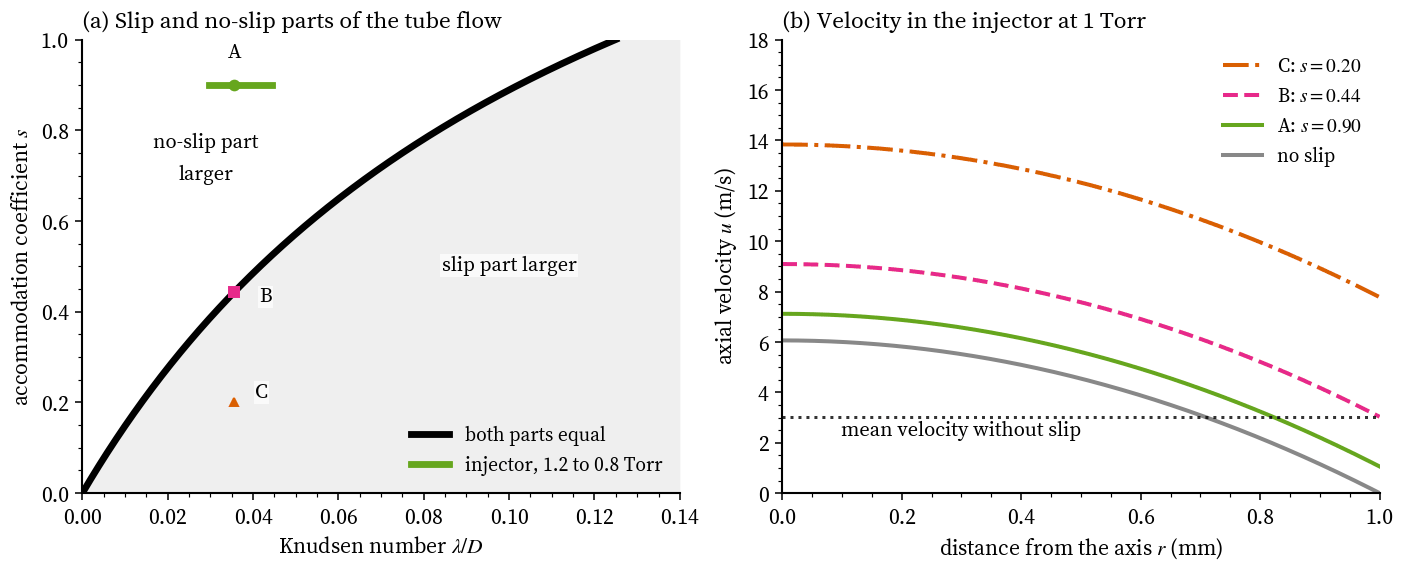

Nitrogen at about 400 K in a narrow injector tube, radius 1 mm, calculated as laminar flow with Maxwell's slip condition at the wall. The accommodation coefficient $s$ is the fraction of molecules that the wall re-emits diffusely, with their drift along the tube forgotten; the rest bounce off like light from a mirror. A is my assumed injector wall, $s=0.90$. B and C are hypothetical walls in the same tube, at the same pressure and pressure gradient.

What bothers me is the right edge of panel (b). From A to B, $s$ is roughly halved, so I expected the gas at the wall to move about twice as fast. It goes from about 1 m/s to 3 m/s. At C it is near 7.8 m/s.

**First suspicion: the flow pulls harder on the wall in B and C.** Then the profiles should steepen. Axis minus wall, read from the curves:

- C: $13.8-7.8=6.0$ m/s
- B: $9.1-3.0=6.1$ m/s
- A: $7.1-1.1=6.0$ m/s

The grey no-slip curve also falls by about 6.1 m/s. So these are one parabola, lifted by different amounts. That makes sense: in steady flow the wall drag must balance the push from the pressure gradient, and that push is the same in all four cases. The stress is fixed; the gas slides as fast as it must for the wall to take up that stress.

**Second suspicion: my "half the $s$, double the slip" is wrong.** It assumes that sliding is the only way for arriving molecules to bring momentum to the wall. But they come from gas a little farther in, which moves faster. In a sheared gas, half of the stress $\tau$ is carried by molecules heading towards the wall and half by those heading away. The arriving ones therefore deliver $\tau/2$ even before any slip is added.

The wall keeps a fraction $s$ of what arrives, and this must equal $\tau$:

$$s\left(\frac{\tau}{2}+\text{slip contribution}\right)=\tau$$

$$\text{slip contribution}=\tau\left(\frac1s-\frac12\right)$$

So the wall velocity should scale as $1/s-1/2$, not $1/s$. Quick test, starting from A's wall velocity of 1.06 m/s and using $s=0.444$ for B:

| Wall | $1/s-1/2$ | Predicted from $1/s$ | Predicted from $1/s-1/2$ |
|---|---:|---:|---:|
| A | 0.611 | start | start |
| B | 1.752 | 2.1 m/s | 3.0 m/s |
| C | 4.500 | 4.8 m/s | 7.8 m/s |

The last column lands on the curves. This isn't evidence about real walls, since the curves were calculated with Maxwell's law. It does tell me which piece of the law I had left out.

Odd twist: the simple $1/s$ rule isn't at its worst for the slippery wall. At C, the missing half is only a tenth of $1/s=5$. At A it is nearly half of $1/s=1.11$. My extrapolation failed mainly because it *started* from a wall where the rule was already bad.

**Does the same half show up in panel (a)?** The black line marks where slip adds as much to the mean velocity as the ordinary no-slip flow supplies. B sits on it, which is why the magenta curve meets the wall exactly at the dotted line in panel (b). With $\mathrm{Kn}=\lambda/D$, the mean free path divided by the tube diameter, the condition for the black line is

$$16\,\mathrm{Kn}\left(\frac1s-\frac12\right)=1.$$

Drop the half and this becomes a straight line, $s=16\,\mathrm{Kn}$, which would hit the top of the panel at $\mathrm{Kn}=1/16\approx0.063$. The drawn curve starts with that slope but bends over. At 0.063 it has only reached about 0.67, and it gets to the top at 0.125, twice as far out. So the bend in (a) and the uneven lifts in (b) have the same origin: momentum that reaches the wall without any help from slip.

**How far to trust the black line?** Maxwell assumed that molecules arriving at the wall are distributed as in the bulk gas, although some have recently come from the wall itself. A kinetic calculation with a simplified collision model (BGK) drops that assumption. For A it gives a total flow 4.3% higher, which is no threat to A's place well above the line.

Nearer the line it matters. Take $\mathrm{Kn}=0.10$, $s=0.90$, a hair above the black curve. Maxwell gives 1.98 times the no-slip flow, so the added part is 0.98, just the smaller one. BGK gives 2.18, so the added part is 1.18 and the point changes sides. Up there I should read the boundary as a broad stroke, however sharply it is drawn.

Note to self: when comparing walls, compare $1/s-1/2$. Going from $s=1$ to $s=0.5$ triples the slip velocity at fixed stress; it doesn't double it.